# Drainage time of a slurry-soaked open-cell pad

A saturated polishing pad under a new load can shorten only by expelling liquid. This guide derives how long that takes when the liquid leaves through the upper face and the lower face is sealed. At each **Predict** prompt, cover the lines below it and write down your answer first.

## 1. Premises and conventions

The pad occupies $0\le z\le h$. The coordinate $z$ points downward from the upper face, $z=0$, to the rigid platen, $z=h$. The premises are:

1. **One dimension.** Load and pad are uniform sideways, lateral strain is zero, and all displacement and flow are along $z$.
2. **Saturation.** The pores are connected and full of liquid. The liquid and the solid of the pad are each incompressible, so the pad changes volume only when liquid enters or leaves.
3. **Small strain.** The equations are kept to first order in the strain. The thickness $h$, the permeability $k$ and the viscosity $\eta$ are constants.
4. **Elastic skeleton.** The drained skeleton is linearly elastic with confined modulus $M$, the ratio of axial stress to axial strain at zero lateral strain.
5. **Darcy's law.** Flow through the skeleton is slow and Newtonian.
6. **No inertia.** Forces balance at each instant.
7. **Boundaries.** The upper face drains freely, and the platen passes no liquid.
8. **Loading.** The pad is at rest until $t=0$. Then a uniform compressive stress $\sigma_0$ is applied to the upper face and held, through a plate that offers no resistance to flow.

Stresses and strains are positive in compression and are counted as changes from the state of rest. The symbol $p$ is the liquid pressure in excess of its value at rest, so the weights of pad and liquid drop out.

Let $u(z,t)$ be the downward displacement of the skeleton. The compressive strain is

$$\varepsilon=-\frac{\partial u}{\partial z}.$$

Since $u(h,t)=0$, the compression of the whole pad is

$$s(t)=u(0,t)=\int_0^h\varepsilon\,dz .$$

## 2. Who carries the load?

**Predict.** The load $\sigma_0$ is shared between skeleton and liquid. Does the sum of the two shares depend on depth?

It does not. Without inertia, the forces on any slice balance, so the total stress is the same at every $z$ and equals the applied value. With incompressible constituents, the total stress is the sum of the skeleton's effective stress $M\varepsilon$ and the liquid pressure:

$$\sigma_0=M\varepsilon+p. \tag{1}$$

Differentiating (1) at constant load gives

$$\frac{\partial\varepsilon}{\partial t}=-\frac1M\frac{\partial p}{\partial t}. \tag{2}$$

A slice is compressed as its liquid pressure falls.

## 3. Where does the liquid go?

Let $\phi$ be the liquid volume fraction, and let $v_f$ and $v_s$ be the downward velocities of liquid and solid. Each constituent keeps its volume, so

$$\frac{\partial\phi}{\partial t}+\frac{\partial(\phi v_f)}{\partial z}=0,\qquad
\frac{\partial(1-\phi)}{\partial t}+\frac{\partial[(1-\phi)v_s]}{\partial z}=0 .$$

**Predict.** What remains when you add the two equations?

The time derivatives cancel, which leaves

$$\frac{\partial}{\partial z}\left[\phi v_f+(1-\phi)v_s\right]=0 .$$

Define the Darcy flux as the liquid volume crossing unit area per unit time relative to the skeleton, $q=\phi(v_f-v_s)$. The bracket is then $q+v_s$. This sum is independent of $z$, and it vanishes at the platen, where neither solid nor liquid moves through the surface. Hence $q=-v_s$ everywhere. To first order in the strain $v_s=\partial u/\partial t$, so

$$q=-\frac{\partial u}{\partial t}. \tag{3}$$

The sign has a direct meaning: while the skeleton moves down, the liquid moves up relative to it. Differentiating (3) with respect to $z$ and using the definition of $\varepsilon$ gives

$$\frac{\partial q}{\partial z}=\frac{\partial\varepsilon}{\partial t}. \tag{4}$$

## 4. The equation for the pressure

Darcy's law in this sign convention is

$$q=-\frac{k}{\eta}\frac{\partial p}{\partial z}. \tag{5}$$

**Predict.** Combine (2), (4) and (5). What type of equation governs $p$, and which group of constants appears in it?

Inserting (5) and (2) into (4) gives

$$-\frac{k}{\eta}\frac{\partial^2p}{\partial z^2}=-\frac1M\frac{\partial p}{\partial t},$$

and therefore

$$\frac{\partial p}{\partial t}=D\,\frac{\partial^2p}{\partial z^2},\qquad D=\frac{kM}{\eta}. \tag{6}$$

The pressure obeys a diffusion equation. The units of $D$ are $\mathrm{m^2\,Pa/(Pa\,s)}=\mathrm{m^2/s}$, as a diffusivity requires. A stiffer skeleton raises $D$, because less liquid has to leave for a given change of pressure.

## 5. Boundary and initial conditions

**Predict.** Write one condition on $p$ for each face, and the value of $p$ just after loading.

- At the free-draining face the excess pressure is zero: $p(0,t)=0$ for $t>0$.
- At the sealed platen $q=0$, so by (5) $\partial p/\partial z=0$ at $z=h$.
- Just after loading, the skeleton has not yet moved. By (3), a sudden displacement would require a finite volume of liquid to pass in zero time. Thus $\varepsilon=0$ inside the pad, and (1) gives $p(z,0^+)=\sigma_0$ for $0<z\le h$.

The liquid carries the whole load at first. In the final steady state, $\partial^2p/\partial z^2=0$ together with the two boundary conditions gives $p=0$. The skeleton then carries everything, and the final compression is

$$s_\infty=\frac{\sigma_0h}{M}. \tag{7}$$

## 6. Shapes that decay without changing form

Look for solutions $p=Z(z)\,e^{-\lambda Dt}$. Equation (6) becomes

$$Z''=-\lambda Z,\qquad Z(0)=0,\qquad Z'(h)=0 .$$

**Predict.** Can $\lambda$ be zero or negative?

Multiply the equation by $Z$ and integrate by parts:

$$\lambda\int_0^hZ^2\,dz=-\big[ZZ'\big]_0^h+\int_0^hZ'^2\,dz=\int_0^hZ'^2\,dz .$$

The boundary term vanishes because $Z(0)=0$ and $Z'(h)=0$. The right side is positive unless $Z$ is constant, and a constant that vanishes at $z=0$ is zero throughout. So $\lambda>0$, and we may write $\lambda=\kappa^2$ with $\kappa>0$.

The condition at the upper face selects $Z=\sin\kappa z$. The condition at the platen then requires $\cos\kappa h=0$, so

$$\kappa_n=\frac{(2n+1)\pi}{2h},\qquad n=0,1,2,\dots \tag{8}$$

**Predict.** How much of a full sine wave fits into the pad in the lowest mode?

For $n=0$ the argument $\kappa_0z$ runs from $0$ to $\pi/2$, which is a quarter of a wave. The pressure is zero at the upper face and largest at the platen, the place farthest from the outlet.

Mode $n$ decays as $e^{-t/\tau_n}$ with

$$\tau_n=\frac{1}{D\kappa_n^2}=\frac{4\eta h^2}{(2n+1)^2\pi^2kM}. \tag{9}$$

These times decrease as $n$ grows, so the longest is

$$\boxed{\;\tau\equiv\tau_0=\frac{4\eta h^2}{\pi^2kM}\;} \tag{10}$$

It remains to show that the compression really contains this mode.

## 7. How strongly is each mode excited?

The functions $\sin\kappa_nz$ are the eigenfunctions of a regular Sturm–Liouville problem. They therefore form a complete orthogonal set on $0\le z\le h$, with

$$\int_0^h\sin\kappa_nz\,\sin\kappa_mz\,dz=\frac h2\,\delta_{nm}.$$

Expand the pressure as

$$p(z,t)=\sum_{n=0}^\infty b_n(t)\sin\kappa_nz,\qquad b_n(t)=\frac2h\int_0^hp\,\sin\kappa_nz\,dz .$$

Differentiate $b_n$, insert (6) and integrate by parts twice:

$$\frac{db_n}{dt}=\frac{2D}{h}\left[\frac{\partial p}{\partial z}\sin\kappa_nz-\kappa_np\cos\kappa_nz\right]_0^h-D\kappa_n^2b_n .$$

**Predict.** Which conditions remove the bracket?

At $z=h$ both $\partial p/\partial z$ and $\cos\kappa_nh$ vanish. At $z=0$ both $\sin\kappa_nz$ and $p$ vanish. Each coefficient therefore decays independently, $b_n(t)=b_n(0)e^{-t/\tau_n}$. The uniform initial pressure gives

$$b_n(0)=\frac{2\sigma_0}{h}\int_0^h\sin\kappa_nz\,dz=\frac{2\sigma_0}{\kappa_nh}=\frac{4\sigma_0}{(2n+1)\pi}, \tag{11}$$

where $\cos\kappa_nh=0$ was used. No coefficient vanishes, so the slowest mode is present.

## 8. From pressure to compression

By (1), the strain is $(\sigma_0-p)/M$. Integrating over the thickness gives

$$s(t)=s_\infty-\frac1M\int_0^hp\,dz .$$

The series may be integrated term by term, because it converges in mean square on a finite interval. Each mode contributes $\int_0^h\sin\kappa_nz\,dz=1/\kappa_n$. Define the fraction of the compression still to come as $r(t)=1-s(t)/s_\infty$. Then

$$r(t)=\frac{1}{\sigma_0h}\sum_{n=0}^\infty\frac{2\sigma_0}{\kappa_n^2h}\,e^{-t/\tau_n}
=\sum_{n=0}^\infty\frac{8}{(2n+1)^2\pi^2}\,e^{-(2n+1)^2t/\tau}. \tag{12}$$

**Predict.** What must the coefficients add up to?

At $t=0$ no compression has taken place, so they must add up to 1. They do, since $\sum_{n=0}^\infty(2n+1)^{-2}=\pi^2/8$.

Now separate the first term. For $n\ge1$ we have $(2n+1)^2\ge9$, and the corresponding coefficients add up to $1-8/\pi^2$. Hence

$$0<r(t)-\frac{8}{\pi^2}e^{-t/\tau}\le\left(1-\frac{8}{\pi^2}\right)e^{-9t/\tau}. \tag{13}$$

Multiplying by $e^{t/\tau}$ makes the right side proportional to $e^{-8t/\tau}$, which tends to zero. Therefore

$$\lim_{t\to\infty}r(t)\,e^{t/\tau}=\frac{8}{\pi^2}. \tag{14}$$

The limit is finite and nonzero. This proves that the final compression is approached with the time constant $\tau$ of (10).

The time $t/\tau$ is varied on a logarithmic axis to compare the remaining fraction $r$ from the series (12) with its first term alone; no other parameter enters. At early times the first term stays near $8/\pi^2$ and lies below the full result, which starts close to 1. The two curves merge well before $t=\tau$, and from then on the slowest mode alone describes the drainage.

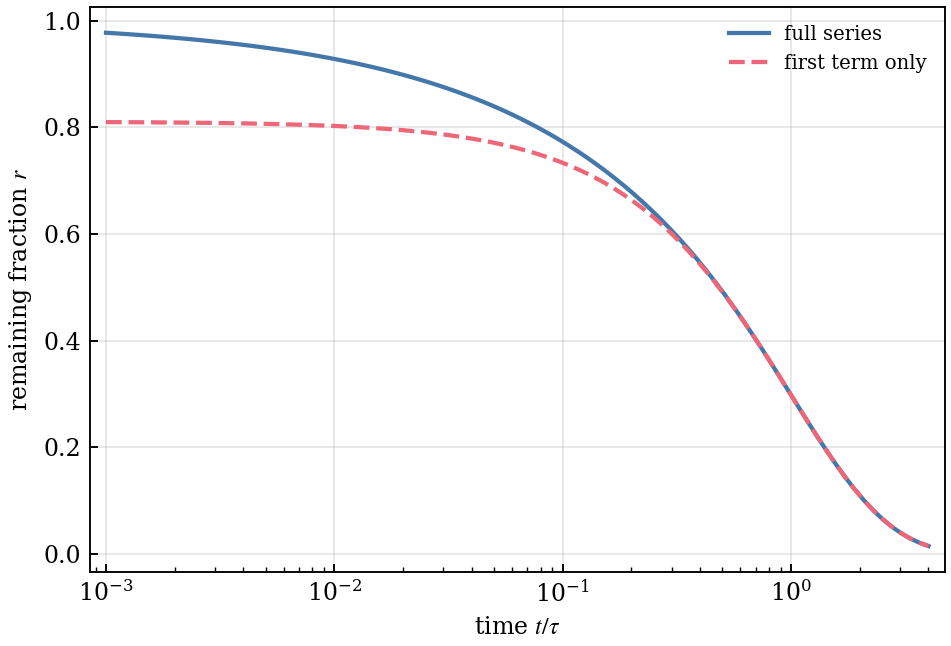

## 9. Test your understanding

**Predict.** The thickness is doubled and everything else is kept. What happens to $\tau$?

It grows fourfold, because $\tau\propto h^2$. One factor of $h$ comes from the larger volume of liquid to be expelled at a given strain. The other comes from the longer path, which lowers the pressure gradient.

**Predict.** The load $\sigma_0$ is doubled within the small-strain premise. Does drainage take longer?

The time constant stays the same. Twice as much liquid must leave, but the driving pressure is also twice as large. The load cancels from (12) and enters the final compression (7).

**Predict.** The platen is replaced by a rigid support that also drains freely. By what factor does the slowest time change?

The balance (4) still holds, since $q+v_s$ remains independent of depth and $v_s=\partial u/\partial t$. The diffusion equation (6) is therefore unchanged. The lower condition becomes $p(h,t)=0$, which requires $\sin\kappa h=0$. The smallest positive solution is $\kappa=\pi/h$, twice the value for the sealed platen. The slowest time becomes

$$\frac{1}{D(\pi/h)^2}=\frac{\eta h^2}{\pi^2kM}=\frac{\tau}{4}.$$

By symmetry no liquid crosses the midplane, so each half acts as a sealed pad of thickness $h/2$. Putting $h/2$ into (10) gives the same quarter.

**Predict.** How long must you wait until a small fraction $f$ of the compression remains?

Keeping the first term of (12) and solving for the time gives

$$t_f=\tau\ln\frac{8}{\pi^2f}. \tag{15}$$

For $f<8/\pi^2$ this time is positive. Inequality (13) bounds the error: at $t_f$ the full remaining fraction exceeds $f$ by at most $(1-8/\pi^2)e^{-9t_f/\tau}$.

## 10. Numerical illustration: a dense poromeric pad

Take a model of a dense poromeric pad with an assumed permeability $k=$ 10⁻¹⁴ m² and an assumed drained confined modulus $M=$ 1 MPa. The slurry has an assumed viscosity $\eta=$ 10⁻³ Pa s. The pad thickness is set to $h=$ 1 mm and the load to $\sigma_0=$ 20 kPa.

**Predict.** Before reading on, estimate $D$ and then $\tau$ from (6) and (10).

1. The diffusivity is $D=kM/\eta=$ 1.00 × 10⁻⁵ m²/s.
2. The slowest time is $\tau=4h^2/(\pi^2D)=$ 0.0405 s.
3. The final strain is $\sigma_0/M=$ 0.0200, and by (7) the final compression is $s_\infty=$ 0.0200 mm.
4. For a remaining fraction $f=$ 0.05, equation (15) gives $t_f=$ 0.113 s. By (13), the terms left out add at most 2.4 × 10⁻¹² to that fraction.

In this model, the pad's slowest drainage time is thus 40.5 ms.